# Linewidth and sidewall slope in quadrature: comments on the weak-scattering result

**The result.** A grating line has height $h$, a symmetric trapezoidal section, mid-height width $w$ and sidewall angle $\beta$, measured inside the line from its base. Write $c=\cot\beta$, let $q$ be the vertical momentum transfer of specular reflection, and set $x=qh/2$. To first order in the scattering contrast, the specular amplitude $R$ obeys

$$\frac{\partial R}{\partial w}=K\,h\,j_0(x),\qquad \frac{\partial R}{\partial c}=iK\,h^2 j_1(x),$$

with one common factor $K$ and

$$j_0(x)=\frac{\sin x}{x},\qquad j_1(x)=\frac{\sin x}{x^2}-\frac{\cos x}{x}.$$

The factor $i$ is the quadrature. The ratio of the magnitudes is asymptotically $qh^2/6$ as $x\to0$.

## Comments on the conventions

**"Amplitude": of which wave?** The lines repeat with period $p$ along $y$, and $\zeta$ is the height above the mid-height plane, positive upward. The plane of incidence is the $y\zeta$ plane and the electric field $E$ points along the lines. Fields vary as $e^{-i\omega t}$. The surroundings are vacuum above and below, so there is no substrate reflection. With $k=2\pi/\lambda$ and grazing angle $\theta$ measured from the grating plane, the incident and specular waves are

$$e^{i(k_y y-k_z\zeta)},\qquad R\,e^{i(k_y y+k_z\zeta)},\qquad k_z=k\sin\theta,\quad q=2k_z.$$

**"Width and slope": what is held fixed?** The width at height $\zeta$ is

$$W(\zeta)=w-2c\,\zeta,\qquad |\zeta|<h/2,$$

with $0<W<p$. The derivative with respect to $c$ is taken at fixed $w$ and $h$, so the walls pivot about their mid-height points. Positive $c$ means a line that is wider at its base.

**"Contrast".** The relative permittivity is $1+\chi_0$ inside a line and 1 outside. The lateral mean of the susceptibility is therefore $\bar\chi(\zeta)=\chi_0W(\zeta)/p$ within the line height, and zero above and below.

## First derivation: a volume source and parity

**Why does the lateral mean appear?** For this polarisation the field obeys $\nabla^2E+k^2(1+\chi)E=0$. In single scattering the incident field replaces $E$ in the term with $\chi$, which gives the scattered field $E_s$:

$$(\nabla^2+k^2)E_s=-k^2\chi(y,\zeta)\,e^{i(k_yy-k_z\zeta)}.$$

Multiply by $e^{-ik_yy}/p$ and integrate over one period. The left side becomes an equation for the specular order $u(\zeta)$, and on the right the lateral phases cancel:

$$u''+k_z^2u=-k^2\bar\chi(\zeta)\,e^{-ik_z\zeta}.$$

**Where does the prefactor come from?** The outgoing solution for a unit point source at $\zeta'$ is $e^{ik_z|\zeta-\zeta'|}/(2ik_z)$, because its slope jumps by 1 at $\zeta'$. Above the lines $|\zeta-\zeta'|=\zeta-\zeta'$. Superposition then gives $u=R\,e^{ik_z\zeta}$ with

$$R=\frac{ik^2}{2k_z}\int\bar\chi(\zeta')\,e^{-2ik_z\zeta'}d\zeta'
=K\int_{-h/2}^{h/2}(w-2c\zeta)\,e^{-iq\zeta}\,d\zeta,\qquad K=\frac{ik^2\chi_0}{qp}.$$

One factor $e^{-ik_z\zeta'}$ belongs to the way in and the other to the way out.

**Where does the 90 degrees come from?** The interval is symmetric about $\zeta=0$. The width term is even, so it keeps the cosine of $e^{-iq\zeta}=\cos q\zeta-i\sin q\zeta$. The slope term is odd, so it keeps the sine and with it the factor $-i$.

**Which integrals give $j_0$ and $j_1$?** Put $\zeta=ht/2$, so that $q\zeta=xt$. The even part is

$$\int_{-h/2}^{h/2}\cos q\zeta\,d\zeta=h\int_0^1\cos xt\,dt=h\,\frac{\sin x}{x}=h\,j_0(x).$$

The odd part follows by integration by parts:

$$\int_{-h/2}^{h/2}\zeta\sin q\zeta\,d\zeta=\frac{h^2}{2}\int_0^1t\sin xt\,dt
=\frac{h^2}{2}\left(-\frac{\cos x}{x}+\frac{\sin x}{x^2}\right)=\frac{h^2}{2}\,j_1(x).$$

The slope term carries the factor $(-2c)(-i)=2ic$. Hence

$$R=K\left[w\,h\,j_0(x)+i\,c\,h^2j_1(x)\right].$$

Differentiation with respect to $w$ and $c$ gives the result. Since $R$ is linear in both parameters, neither derivative depends on the values of $w$ and $c$.

## Second derivation: echoes from the edges of the profile

**May the grating be replaced by a layered film?** Shift the grating sideways by $s$. The incident wave brings a factor $e^{ik_ys}$ and the specular wave a factor $e^{-ik_ys}$, so $R$ does not change. The first-order part of $R$ is a linear functional of the lateral Fourier components $\chi_m(\zeta)$, and the shift multiplies $\chi_m$ by $e^{-2\pi ims/p}$. Averaging over all $s$ in one period removes every term with $m\ne0$ and leaves $R$ as it was. To first order the grating thus reflects like a film with susceptibility $\bar\chi(\zeta)$.

**What does one boundary reflect?** Cut the film into thin slices. In a slice the vertical wavenumber is $\kappa=\sqrt{k_z^2+k^2\bar\chi}$. Let $a$ denote the slice above a boundary and $b$ the slice below. Continuity of $E$ and of $\partial E/\partial\zeta$ requires $1+\rho=\tau$ and $\kappa_a(1-\rho)=\kappa_b\tau$, where $\rho$ and $\tau$ are the reflected and transmitted amplitudes. Therefore

$$\rho=\frac{\kappa_a-\kappa_b}{\kappa_a+\kappa_b}\simeq\frac{k^2(\bar\chi_a-\bar\chi_b)}{4k_z^2}=\frac{k^2}{q^2}\,\Delta\bar\chi,$$

where $\Delta\bar\chi$ is the change met on going upward, and the second step is first order in $\chi_0$.

**Which echoes count at first order?** A boundary at height $\zeta$ contributes $\rho\,e^{-iq\zeta}$ when the phase is referred to mid-height. A path with more than one reflection back to the top has at least three factors $\rho$. Changes of transmission and of phase inside the film multiply an echo that already contains one factor $\chi_0$. Both are of higher order, so the first-order amplitude is the plain sum of single echoes.

**How do the echoes add?** Going upward, $\bar\chi$ changes in three places:

- At the base it jumps by $+\chi_0(w+ch)/p$, with phase factor $e^{ix}$.
- Along the walls it changes by $-2c\chi_0\,d\zeta/p$ in each interval $d\zeta$.
- At the top it jumps by $-\chi_0(w-ch)/p$, with phase factor $e^{-ix}$.

The sum is

$$R=\frac{k^2\chi_0}{q^2p}\left[(w+ch)e^{ix}-(w-ch)e^{-ix}-2c\int_{-h/2}^{h/2}e^{-iq\zeta}d\zeta\right].$$

The two exponentials combine to $2iw\sin x+2ch\cos x$, and the integral equals $h\sin x/x$. Thus

$$R=\frac{k^2\chi_0}{q^2p}\left[2iw\sin x+2ch\left(\cos x-\frac{\sin x}{x}\right)\right].$$

Now use $\sin x=x\,j_0$, $\cos x-\sin x/x=-x\,j_1$ and $2x=qh$:

$$R=\frac{k^2\chi_0h}{qp}\left[iw\,j_0(x)-ch\,j_1(x)\right]=K\left[w\,h\,j_0(x)+i\,c\,h^2j_1(x)\right].$$

**What is the quadrature in this picture?** A wider line strengthens the base and top echoes with opposite signs, and their difference is a sine with a factor $i$. A larger $c$ at fixed $w$ changes both end echoes by the same signed amount, and their sum is a real cosine. The wall echoes are symmetric about mid-height and add a real term too.

## What each route assumes

**Both routes.** They share the geometry, the polarisation, the vacuum surroundings and a real $k_z>0$. Both keep terms of first order in $\chi_0$. The contrast may be complex, since it enters through the common factor $K$.

**The volume route.** It assumes that the incident field may stand for the total field inside the lines, and that the scattered wave is outgoing. It needs an integrable width profile and makes no use of boundaries between slices.

**The echo route.** It assumes that $R$ has a linear term in the susceptibility, that the field and its vertical derivative are continuous, and that the profile consists of jumps and smooth pieces. It uses neither a point-source solution nor the replacement of the field inside the lines. Its expansion takes two quantities as small in the averaged film: $|\bar\chi|/\sin^2\theta$, from the expansion of $\kappa$, and $kh|\bar\chi|/\sin\theta$, from the extra phase $2(\kappa-k_z)h$ of a round trip.

## Comments on reading the result

**"90 degrees out of phase": does the phase origin matter?** Moving the phase origin multiplies both derivatives by the same phase factor, so their relative phase stays. Its sign is that of $j_1/j_0$: the slope derivative leads by $+90°$ or $-90°$ in the complex plane. At a zero of either function the relative phase is undefined. The two functions have no common zero for $x>0$, because $\sin x=0$ leaves $j_1=-\cos x/x\neq0$. At $x=n\pi$, with $n$ a positive integer, $R$ therefore responds to slope and not to width.

The sign of $j_1/j_0$, which decides between $+90°$ and $-90°$, can be read from the plot of $j_0=(\partial R/\partial w)/(Kh)$ and $j_1=(\partial R/\partial c)/(iKh^2)$ against $x$; in this scaled form no other parameter has to be fixed. The two curves have the same sign up to $x=\pi$, where the width response vanishes, and opposite signs from there to the first zero of the slope response at $x=$ 4.49.

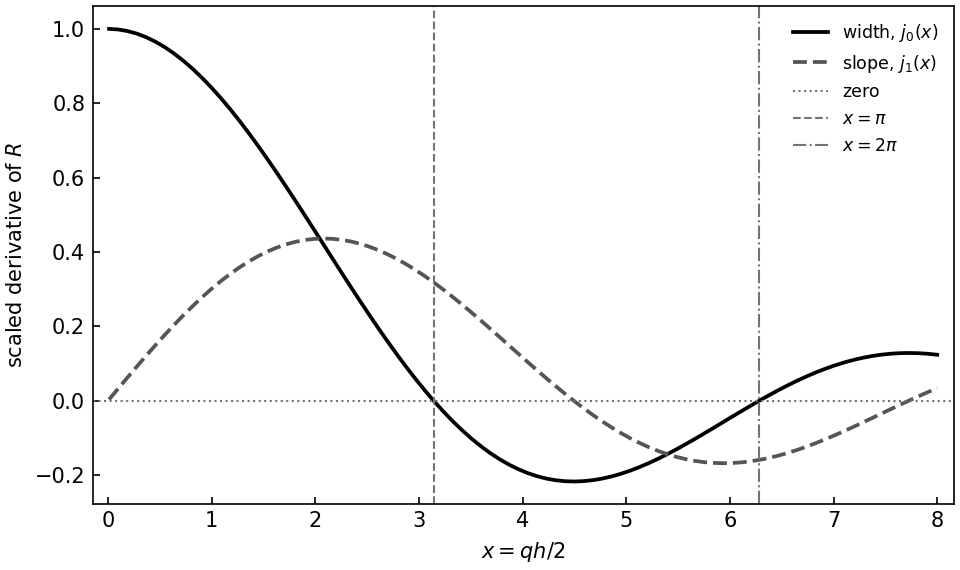

**What if the base width is held fixed?** The base width is $w_b=w+ch$, so at fixed $w_b$ an increase of $c$ also lowers $w$. The chain rule gives

$$\left.\frac{\partial R}{\partial c}\right|_{w_b}=Kh^2\left[-j_0(x)+i\,j_1(x)\right].$$

The first term is a width change in disguise. The quadrature thus belongs to the choice of mid-height width as the companion parameter.

**"The ratio tends to $qh^2/6$".** Where $j_0\ne0$, the ratio of magnitudes is

$$\rho_{cw}=\frac{|\partial R/\partial c|}{|\partial R/\partial w|}=h\left|\frac{j_1(x)}{j_0(x)}\right|=h\left|\frac1x-\cot x\right|
=\frac{qh^2}{6}\left(1+\frac{x^2}{15}+\dots\right).$$

The last form is the expansion for small $x$. At fixed $q$ the ratio itself goes to zero with $h$; its quotient with $qh^2/6$ goes to 1. "Shallow" means $qh\ll1$, a condition on height and angle together. The 6 comes from a second moment: for small $q$ the slope integral is $-2\int\zeta(-iq\zeta)\,d\zeta=2iq\,h^3/12$, and the width integral is $h$.

**Does a detector see the quadrature?** Without a reference wave, the specular intensity is

$$|R|^2=|K|^2h^2\left[w^2j_0^2+c^2h^2j_1^2\right].$$

The cross term is absent. The derivative with respect to $c$ is proportional to $c$, so it vanishes for vertical walls, and the sign of $c$ is lost. Add a coherent reference wave $B$ that does not depend on $w$ or $c$, and write $T=B+R$ and $T^*K=|TK|e^{i\varphi}$. From $d|T|^2=2\,\mathrm{Re}(T^*dR)$,

$$d|T|^2=2|TK|\,h\left[j_0\cos\varphi\;dw-h\,j_1\sin\varphi\;dc\right].$$

At $\varphi=0$ the intensity responds to width alone, and at $\varphi=\pi/2$ to slope alone. This is the separation in measurable form.

## Comments on a numerical case

**Model resist lines at a low grazing angle.** Take lines of mid-height width 40 nm and period 80 nm at a wavelength of 13.5 nm and a grazing angle of 15°. Then $q$ is 0.241 nm⁻¹. The ratio of sensitivities, per unit of $\cot\beta$, depends on the height as follows.

| $h$ (nm) | $x$ | $h\lvert j_1/j_0\rvert$ (nm) | $qh^2/6$ (nm) |
|---|---|---|---|
| 2 | 0.241 | 0.161 | 0.161 |
| 5 | 0.602 | 1.03 | 1.00 |
| 10 | 1.20 | 4.47 | 4.02 |

For the tallest line, a width change of 1 nm moves $R$ as far as a change of $\cot\beta$ by 0.224, but along a perpendicular direction in the complex plane. With the base width held fixed instead, the phase between the slope and width derivatives is 156° in place of 90°.

**Does a low angle make the scattering weak?** It does the opposite, since the boundary echo is $\Delta\bar\chi/(4\sin^2\theta)$. Let the model resist have an assumed real contrast $\chi_0$ of −0.02. For vertical walls the averaged film then has $\bar\chi$ equal to −0.0100. For the tallest line the two small quantities are

- $|\bar\chi|/\sin^2\theta$: 0.149
- $kh|\bar\chi|/\sin\theta$: 0.180

Summing all multiple echoes of this uniform film as a geometric series gives

$$R_{\text{film}}=e^{-ix}\,\frac{\rho\,(1-e^{2i\kappa h})}{1-\rho^2e^{2i\kappa h}},$$

with $\rho$ the unexpanded coefficient of its top boundary. The complex difference between $R_{\text{film}}$ and the first-order amplitude is 10% of the latter. This figure tests the averaged film; scattering through other diffraction orders and back is not part of it.

**What changes at a lower angle?** In the averaged film $\kappa^2=k^2(\sin^2\theta+\bar\chi)$, which is negative below a grazing angle of 5.74° for the assumed contrast. There the wave in the film is evanescent, while the first-order formula still gives it the vacuum wavenumber $k_z$. Below that angle $|\bar\chi|/\sin^2\theta$ exceeds 1, so the binomial series of $\kappa$ in powers of $\bar\chi$, whose linear term the echo route uses, diverges.